Why do the two lines of a ¹³C–¹⁹F doublet have different widths?

Question

I am treating a bonded ¹³C–¹⁹F pair, like the one in fluorobenzene, as two spins ½ on a tumbling molecule. When I add the dipolar relaxation rate to the rate from chemical shift anisotropy (CSA), both carbon lines get the same width. But one rotation modulates both interactions, so there should be a cross term. What does it do to the widths and to the longitudinal magnetization, and when does it cancel the broadening of one line? I would like two different derivations, so that I can check the signs and factors.

Answer

The dipolar field at the carbon reverses with the fluorine spin state, while the CSA field does not. Relaxation rates are quadratic in the total field, so the cross term enters the two lines with opposite signs. The first derivation below finds it from an operator master equation, the second from random phases and jumps between the four energy levels.

Conventions and result

Hamiltonians are in angular frequency units and the field B₀ lies along the unit vector e_z. The observed spin I (¹³C) and its partner S (¹⁹F) have the static Hamiltonian

H₀ = ωI Iz + ωS Sz + 2πJ IzSz,   (1)

with signed Larmor frequencies ωI = −γI B₀ and ωS = −γS B₀. Isotropic shifts are left out, and I± = Ix ± iIy.

Three unit vectors are fixed in the rigid molecule: u along the bond of length r, and n and n′ along the axes of the shielding tensors of I and S, both taken symmetric and axial. Shielding changes the Zeeman term of I to ωI I·(1 − σ)·e_z. The traceless part of σ is Δσ(nn − 1/3), where Δσ = σ∥ − σ⊥, nn is an outer product and 1/3 is a third of the unit tensor. The fluctuating Hamiltonian of the model is

H₁ = b[I·S − 3(I·u)(S·u)] − c[(I·n)nz − Iz/3] − c′[(S·n′)n′z − Sz/3],   (2)

b = μ₀γIγSħ/(4πr³),   c = ωI Δσ,   c′ = ωS Δσ′.

Let β be the angle between u and n, and p = P₂(cos β) = (3cos²β − 1)/2. Likewise p′ belongs to the angle between u and n′. The molecule undergoes isotropic rotational diffusion with coefficient D. With τ = 1/(6D), the spectral density is

j(ω) = ∫₀^∞ exp(−s/τ) cos(ωs) ds = τ/(1 + ω²τ²).   (3)

I write j₀, jI, jS, jΔ and jΣ for its values at 0, ωI, ωS, ωI − ωS and ωI + ωS.

In a resolved doublet, the line with S in the state m = ±½ lies at ωI ± πJ and decays at the rate R₂ ± η_xy. Its full width at half height, in hertz, is that rate divided by π. The deviation of Iz from equilibrium feeds 2IzSz with the coefficient −η_z. The two cross-correlation rates are

η_xy = (1/15) b ωI Δσ P₂(cos β) [4j(0) + 3j(ωI)],   (4)

η_z = (2/5) b ωI Δσ P₂(cos β) j(ωI).   (5)

Derivation 1: double commutators

Step 1. Sort the Hamiltonian by frequency. For a unit vector with polar angles θ and φ, define

F₀ = P₂(cos θ),   F₁ = sin θ cos θ exp(−iφ),   F₂ = sin²θ exp(−2iφ).

Written with raising and lowering operators, (2) falls into five groups, labelled by the frequency at which they oscillate in the frame of the Zeeman interaction:

0:   −(2/3)Iz[3bSz F₀(u) + cF₀(n)] − (2/3)c′Sz F₀(n′)
ωI:   −(1/2)I₊[3bSz F₁(u) + cF₁(n)]
ωS:   −(1/2)S₊[3bIz F₁(u) + c′F₁(n′)]
ωI − ωS:   (b/2)F₀(u) I₊S₋
ωI + ωS:   −(3b/4)F₂(u) I₊S₊

Each of the last four comes with its Hermitian conjugate at the opposite frequency.

Step 2. Find the correlation functions. The F_q are orthogonal spherical harmonics of rank 2, with mean squares w₀ = 1/5, w₁ = 2/15 and w₂ = 8/15 over the sphere. They are eigenfunctions of the diffusion operator with eigenvalue −6D, so their correlations decay as exp(−s/τ). By the addition theorem, averaging n around its cone about u replaces F_q(n) by pF_q(u). With E for the average over the motion,

E[F_q(u, t + s) F_q(n, t)*] = p w_q exp(−|s|/τ).   (6)

For a vector correlated with itself, p is replaced by 1.

Step 3. Form the master equation. To second order in H₁, the density operator in the interaction frame obeys the Bloch–Wangsness–Redfield equation

dρ/dt = −∫₀^∞ E{[H₁(t), [H₁(t − s), ρ]]} ds.

Write H₁ = Σ f_k A_k, with random coefficients f_k and spin operators A_k of frequency ω_k. Drop the products whose frequencies do not cancel, and move the commutators onto an observable Q under the trace. This gives

d⟨Q⟩/dt = i⟨[H₀, Q]⟩ − ⟨Γ(Q)⟩,

Γ(Q) = Σ E[f_k f_l*] j(ω_k) [A_l†, [A_k, Q]],   (7)

where the sum runs over pairs with ω_k = ω_l. The sine parts of the time integrals combine into commutators with operators diagonal in the product basis. They shift frequencies without damping, and I leave them out.

Step 4. Evaluate the cross terms. The dipolar interaction and the CSA of I share the frequencies 0 and ±ωI. By (6), the weight of a mixed pair is (2/3)²(3bc)(p/5) = 4bcp/15 at zero frequency and (1/2)²(3bc)(2p/15) = bcp/10 at ±ωI. Each pair occurs in two orders. If Q commutes with Sz, that factor comes outside the commutators, and the cross part of Γ is

Γ×(Q) = 2Sz bcp {(4/15)j₀ [Iz, [Iz, Q]] + (1/10)jI ([I₊, [I₋, Q]] + [I₋, [I₊, Q]])}.

For Q = I₊, the first double commutator is I₊ and the sum in round brackets is 2I₊. For Q = Iz they are 0 and 4Iz. Therefore

Γ×(I₊) = bcp[(4/15)j₀ + (1/5)jI] 2I₊Sz = η_xy 2I₊Sz,

Γ×(Iz) = (2/5)bcp jI 2IzSz = η_z 2IzSz.

These coefficients are (4) and (5). Since (2Sz)² = 1, the reverse conversions have the same coefficients.

The cross terms with the CSA of S add nothing to them. At zero frequency, Sz commutes with all the operators involved. At ±ωS, the term [S₊, [IzS₋, I₊]] = 2I₊Sz cancels against [S₋, [IzS₊, I₊]] = −2I₊Sz, and the terms acting on 2I₊Sz cancel in the same way. Acting on Iz they vanish. By the symmetry between I and S, they couple Sz to 2IzSz with η′_z = (2/5)bc′p′jS.

Step 5. Evaluate the terms of each interaction with itself. In the table, the last four columns give the multiple of Q returned by [A, [A, Q]] for the first two operators, and by [A, [A†, Q]] + [A†, [A, Q]] for the others.

A | weight | Q = I₊ | 2I₊Sz | Iz | 2IzSz
IzSz | 4b²j₀/5 | 1/4 | 1/4 | 0 | 0
Iz | 4c²j₀/45 | 1 | 1 | 0 | 0
I₊Sz | 3b²jI/10 | 1/2 | 1/2 | 1 | 1
I₊ | c²jI/30 | 2 | 2 | 4 | 4
IzS₊ | 3b²jS/10 | 1 | 0 | 0 | 1
S₊ | c′²jS/30 | 0 | 4 | 0 | 4
I₊S₋ | b²jΔ/20 | 1 | 1 | (a) | 0
I₊S₊ | 3b²jΣ/10 | 1 | 1 | (b) | 0

Entry (a) is the operator 2(Iz − Sz), and entry (b) is 2(Iz + Sz). Summing the weighted columns, I₊ decays at R₂ + ε and 2I₊Sz at R₂ − ε, where

R₂ = (b²/20 + c²/45)(4j₀ + 3jI) + R_f,   (8)

R_f = (3b²/20 + c′²/15)jS + (b²/20)(jΔ + 6jΣ),   (9)

ε = (3b²/20 − c′²/15)jS.   (10)

Step 6. Pass to the two lines. Their amplitudes are L± = ⟨I₊(½ ± Sz)⟩, half the sum and half the difference of ⟨I₊⟩ and ⟨2I₊Sz⟩. They obey

dL±/dt = [i(ωI ± πJ) − (R₂ ± η_xy)]L± − εL∓.

The eigenvalues of this pair of equations are

λ = iωI − R₂ ± √[(iπJ − η_xy)² + ε²].   (11)

For |ε| ≪ π|J| the root reduces to iπJ − η_xy, and the decay rates are R₂ ± η_xy.

For the longitudinal operators, let ΔIz and ΔSz be the deviations of ⟨Iz⟩ and ⟨Sz⟩ from equilibrium. The equilibrium value of ⟨2IzSz⟩ is zero to first order in the Zeeman energies over kT. Steps 4 and 5 give

d⟨Iz⟩/dt = −R₁ΔIz − κΔSz − η_z⟨2IzSz⟩,

d⟨2IzSz⟩/dt = −η_zΔIz − η′_zΔSz − R_zz⟨2IzSz⟩,   (12)

with

R₁ = (b²/10)(3jI + jΔ + 6jΣ) + (2/15)c²jI,
κ = (b²/10)(6jΣ − jΔ),
R_zz = (3b²/10)(jI + jS) + (2/15)(c²jI + c′²jS).

Just after I is inverted, ⟨2IzSz⟩ therefore changes at the rate 2η_z times the equilibrium value of ⟨Iz⟩.

Derivation 2: random phases and jumps between levels

Step 1. Find the field that belongs to each line. Define the traceless Cartesian tensors U = uu − 1/3 and N = nn − 1/3. The dipolar part of (2) is −3b I·U·S. Between states with the same m, the part of H₁ that acts on I is

−I·T·e_z,   T = 3bmU + cN.   (13)

Each line thus belongs to a single spin ½ coupled to a single tensor T, which is fixed in the molecule and depends on m. The shielding of S moves both levels of a line equally and drops out of their splitting.

Since tr U² = tr N² = 2/3 and tr(UN) = cos²β − 1/3 = 2p/3,

tr T² = (2/3)a_m²,   a_m² = 9b²/4 + c² + 6m bcp.   (14)

Step 2. Average over orientations. The mean of T_ij T_kl is an isotropic tensor, so it is built from products of Kronecker deltas. Symmetry and zero trace fix the combination, and contracting i with k and j with l fixes the factor:

E[T_ij T_kl] = (tr T²/10)[δ_ik δ_jl + δ_il δ_jk − (2/3)δ_ij δ_kl].   (15)

In particular, E[T_zz²] = 4a_m²/45 and E[T_xz²] = E[T_yz²] = a_m²/15.

For the time dependence, follow the random walk of u. In a time dt it takes a step du with E[du du] = 2D(1 − uu)dt, and keeping its length requires E[du] = −2Du dt. The mean change of uu is then

−4D uu dt + 2D(1 − uu)dt = −6DU dt.

The same holds for N, and so for T. Every correlation of the form (15) therefore acquires the factor exp(−s/τ) at a time lag s.

Step 3. Compute the dephasing. The component T_zz modulates the splitting of the line, so its coherence gathers a random phase Φ(t) = −∫₀ᵗ T_zz dt′. This has zero mean and the variance

E[Φ²] = 2E[T_zz²] ∫₀ᵗ (t − s) exp(−s/τ) ds = 2E[T_zz²] τ² [t/τ − 1 + exp(−t/τ)].

When the phase gained in one correlation time is small and t ≫ τ, Φ is a sum of many small increments and is taken as Gaussian. Then E[exp(iΦ)] = exp(−E[Φ²]/2), which decays at the rate

E[T_zz²] τ = (4/45)a_m² j₀.   (16)

Step 4. Compute the jump rates. A random matrix element V between two levels separated by ω produces the first-order amplitude −i∫₀ᵗ V exp(iωt′) dt′. For t ≫ τ its mean square grows linearly in time, at the golden-rule rate W = 2E[|V|²] j(ω).

For a flip of I, (13) gives V = −(T_xz − iT_yz)/2, so E[|V|²] = a_m²/30 and

W_I(m) = a_m² jI/15.   (17)

Exchanging the roles of the spins gives the rate for a flip of S while I is in the state m′:

W_S(m′) = (9b²/4 + c′² + 6m′bc′p′) jS/15.

The flip-flop ↑↓ ↔ ↓↑ has V = −(3b/4)(U_xx + U_yy) = (3b/4)U_zz. Equation (15) applied to U gives E[U_zz²] = 4/45, so

W₀ = b²jΔ/10.

The double flip ↑↑ ↔ ↓↓ has V = −(3b/4)(U_xx − U_yy − 2iU_xy). Here (15) gives E[(U_xx − U_yy)²] = E[4U_xy²] = 4/15, so

W₂ = 3b²jΣ/5.

Step 5. Add up the width. The population left in a level falls at the sum of its exit rates, so its amplitude falls at half that sum. At second order this amplitude contains two diagonal matrix elements, or two off-diagonal ones leading out and back, with no mixed term. The dephasing rate and the lifetime rate therefore add. Coherence that a jump carries to a different frequency is counted as lost.

Line m connects the levels (↑, m) and (↓, m). Both can be left by a flip of I, at the rate W_I(m). One is left by a flip of S at W_S(+½), the other at W_S(−½). One is left at W₀, the other at W₂. Hence

R(m) = (4/45)a_m² j₀ + W_I(m) + ½[W_S(+½) + W_S(−½) + W₀ + W₂].

The term in bc′p′ cancels in the bracket, and half the bracket equals R_f of (9). Thus

R(m) = (a_m²/45)(4j₀ + 3jI) + R_f.   (18)

By (14), a_m² = 9b²/4 + c² ± 3bcp for m = ±½. The mean of the two rates is (8), and half their difference is (3bcp/45)(4j₀ + 3jI), which is (4).

Step 6. Follow the populations. Let d₊ and d₋ be the population differences across the two lines, measured from equilibrium. Then ΔIz = (d₊ + d₋)/2 and ⟨2IzSz⟩ = (d₊ − d₋)/2. Flips of I make each difference decay at its own rate 2W_I(±½). They therefore couple the sum to the difference, with the coefficient

W_I(+½) − W_I(−½) = 6bcp jI/15 = (2/5)bcp jI,

which is (5). No other jump adds to this coupling: flips of S leave Iz unchanged, while the two-spin jumps leave 2IzSz unchanged and couple Iz to Sz. Collecting all the jumps gives (12), with

R₁ = W_I(+½) + W_I(−½) + W₀ + W₂,   κ = W₂ − W₀,

and with R_zz equal to the sum of the four single-flip rates.

When one line loses its j(0) term

Both derivations lead to (18). The narrow line is the one with m·bcp < 0, and completing the square in (14) gives for it

a_m² = (|c| − (3/2)|bp|)² + (9/4)b²(1 − p²).   (19)

For b ≠ 0 this vanishes when both squares' contributions vanish. Since p lies between −½ and 1, that requires p = 1, meaning collinear tensors, together with

|b| = (2/3)|ωI Δσ|,   that is,   B₀ = B* = 3|b|/(2|γI Δσ|).   (20)

The whole tensor T of that line is then zero, so its j(ωI) term disappears along with its j(0) term. The line keeps the rate R_f, which comes from jumps that flip S. For tilted tensors, the smallest value of a_m² as the field is varied is (9/4)b²(1 − p²), reached at |c| = (3/2)|bp|.

What each route assumes

Both routes use these premises:

• The spin system is an isolated pair with the Hamiltonian (1) and (2). It has no further nuclei and no spin–rotation coupling.

• The molecule is rigid and diffuses isotropically, and its orientation is a classical variable unaffected by the spins. This gives one correlation time and puts all the geometry of the cross term into p.

• The motion is fast: |b|τ, |c|τ and |c′|τ are small compared with 1, and the times of interest are long compared with τ. No condition is placed on ωIτ.

• The coupling 2π|J| is small compared with 1/τ and with the transition frequencies, so J is omitted from the arguments of j.

• The temperature is high. Classical noise gives equal upward and downward rates, so relaxation toward thermal equilibrium is imposed by using deviations from it.

Derivation 1 also assumes that the spin density operator can be separated from the motional average at second order, and that the distinct frequencies of its Step 1 and their negatives differ by much more than the relaxation rates. It does not assume a resolved doublet. It keeps the transfer ε between the lines, so (11) covers J = 0 as well, where the two decay rates become R₂ ± √(η_xy² + ε²).

Derivation 2 also assumes a Gaussian phase, rate equations for the populations, and two lines that decay independently. The last premise is the condition |ε| ≪ π|J| found from (11). By (10), |ε| is at most the mean of the two W_S, so it is sufficient that S flips slowly compared with π|J|.

Derivation 2 needs no axial symmetry. Equation (15) holds for any symmetric traceless tensor, and any such tensor is a sum of terms of the form nn − 1/3, each decaying with the same τ. For a general symmetric shielding tensor with traceless part σ̃, the cross term in tr T² is 6m bωI u·σ̃·u. Equations (4) and (5) then hold with Δσ P₂(cos β) replaced by (3/2)u·σ̃·u.

Numbers for a model C–F pair

All molecular and nuclear parameters here are assumed, and the results are those of the model. Take γI/2π = 10.7 MHz/T, γS/2π = 40 MHz/T, r = 0.135 nm and J = 250 Hz. Take axial tensors with Δσ = 150 ppm and Δσ′ = 100 ppm, and β = 0. Then b/2π = 11.5 kHz, and (20) gives B* = 10.8 T.

At B₀ = 14 T, two assumed correlation times give these rates, in s⁻¹:

Rate | τ = 5 ps | τ = 5 ns
R₂ | 0.0790 | 14.7
η_xy | −0.0239 | −14.1
R(+½) | 0.0552 | 0.655
R(−½) | 0.103 | 28.8
R_f | 0.0544 | 0.169
η_z | −0.0204 | −0.883

Both η values are negative because ωI is negative while b, Δσ and p are positive, so m = +½ is the narrow line. At the longer correlation time, (3|b|/2 + |c′|)τ = 0.0023 and |ε|/(πJ) = 1.5 × 10⁻⁴. Both are smaller at the shorter one, so the conditions of fast motion and a resolved doublet hold in both columns.

The ratio of the two widths is 1.86 at the shorter correlation time, where R_f supplies more than nine tenths of the narrow line's width. At the longer one the ratio is 44.0, because j(0) has grown in proportion to τ while the spectral densities in R_f have grown by less.

The field B₀ is varied in the plot, which shows the decay rates of the two lines on a logarithmic scale at τ = 5 ns and β = 0, with the other parameters as above. Without the cross term both lines would decay at R₂. With it, the narrow line's rate falls to R_f at B* = 10.8 T, where its dipolar and CSA fields cancel, and rises again at higher fields as the CSA field outgrows the dipolar one.

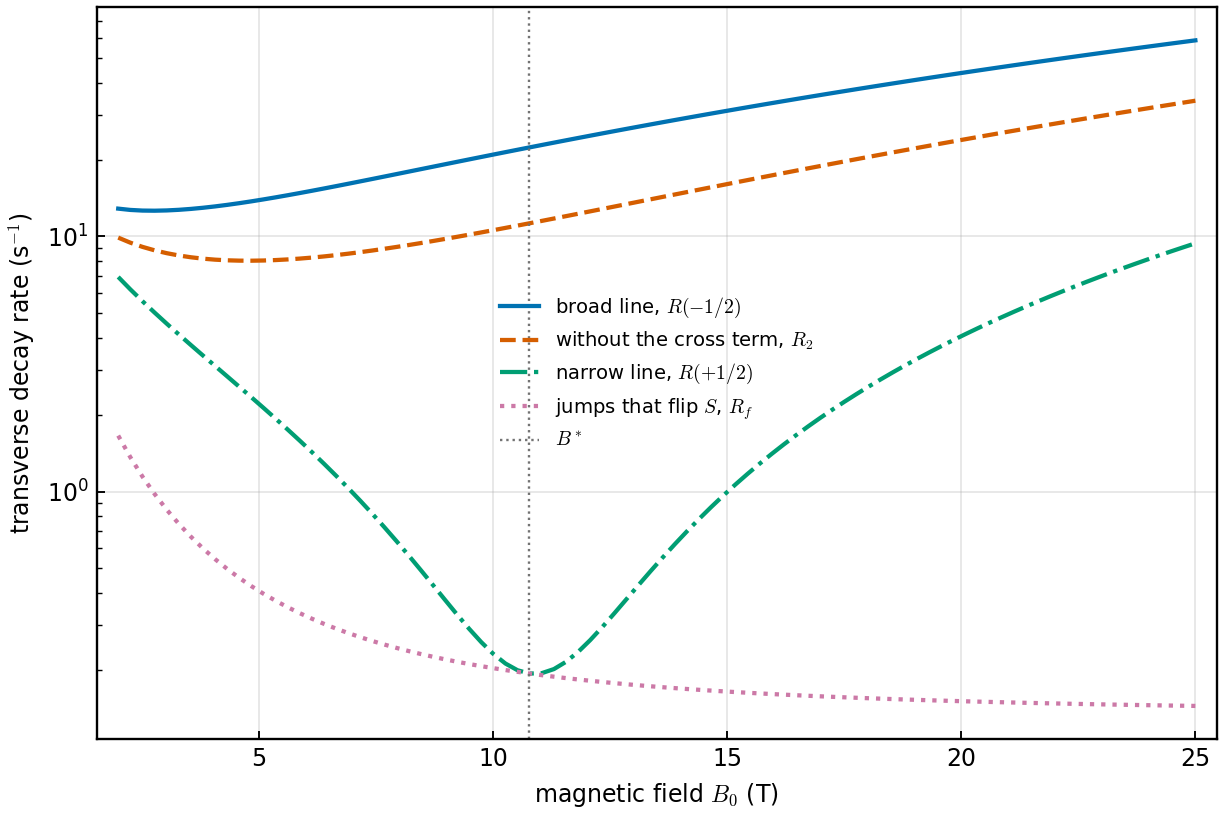

